# Plan: find which carbon holds the hydrogen in one T centre

The aim is to fix the orientation of a single T centre in silicon, including which of its two carbons carries the hydrogen. We turn the sample in magnetic and electric fields fixed in the laboratory.

**1. Select the centre.** Map its hole splitting, $g_h\mu_BB$ ($\mu_B$ is the Bohr magneton), over many field directions. Keep one whose mirror plane is the page and whose splitting there peaks to the upper right, as on the first blue curve; others with this mirror plane start on the second. Set $B$ along the arrow.

**2. Turn it twice.** The first half turn is about the vertical dashed line. The reflection that follows can't be done to a rigid crystal, but a half turn about the horizontal dashed line gives the same result, because the page is the centre's mirror plane.

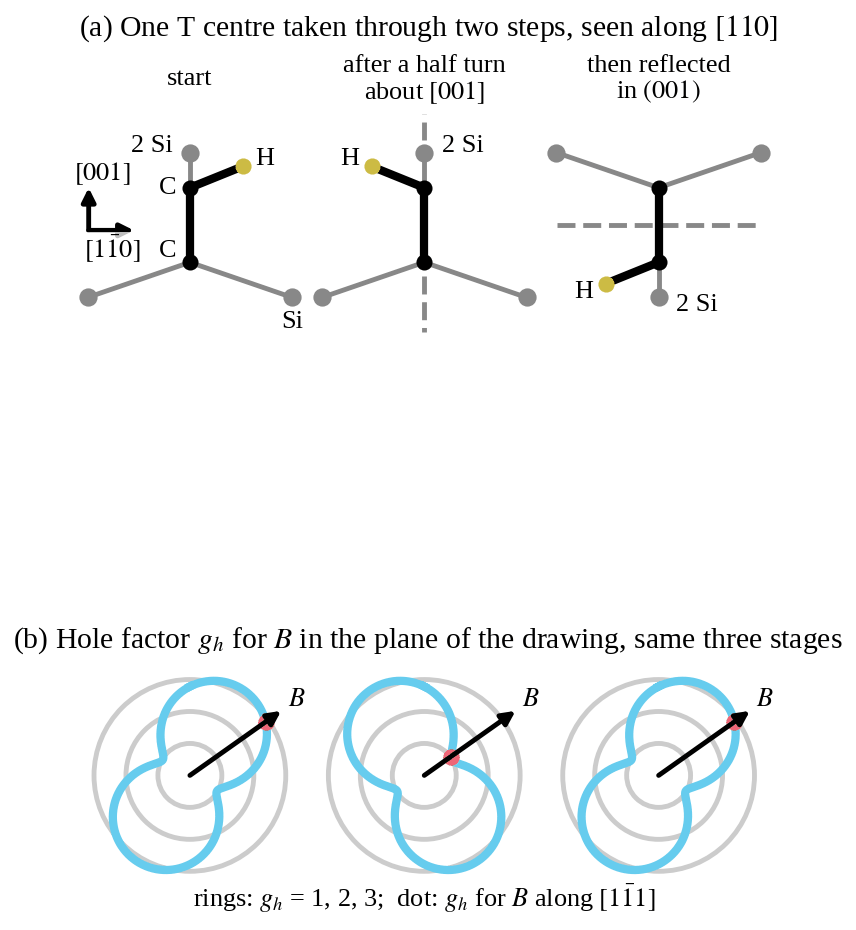

At 0.3 T, $\mu_BB$ corresponds to 4.2 GHz. Read the first two red dots against the rings: the first turn should lower the splitting by about 8 GHz. The second should restore it. The curves come from a spin-3/2 hole model with a chosen tensor, so the drop is only a guide. The return is exact for any $B$ in the page, since the two turns together reverse $B$ as seen from the centre. A failed return points to misalignment.

**3. Add an electric field.** The first and third blue curves coincide, yet the hydrogens above them sit on opposite carbons. Apply a field $F$ vertically in the page and record the shift it gives the optical line at each stage. With $\Delta p$ the vertical component of the dipole change on excitation, the linear part is $-\Delta p\,F$. It should survive the first turn and change sign at the second. Half the difference between stages one and three isolates it.

**4. Calculate the sign.** Compute the dipole change for the left-hand geometry, with relaxed atoms. If the measured vertical sign at the start agrees, the hydrogen is on the upper carbon; if not, the lower. A horizontal $F$ then shows, in the same way, which way the hydrogen leans.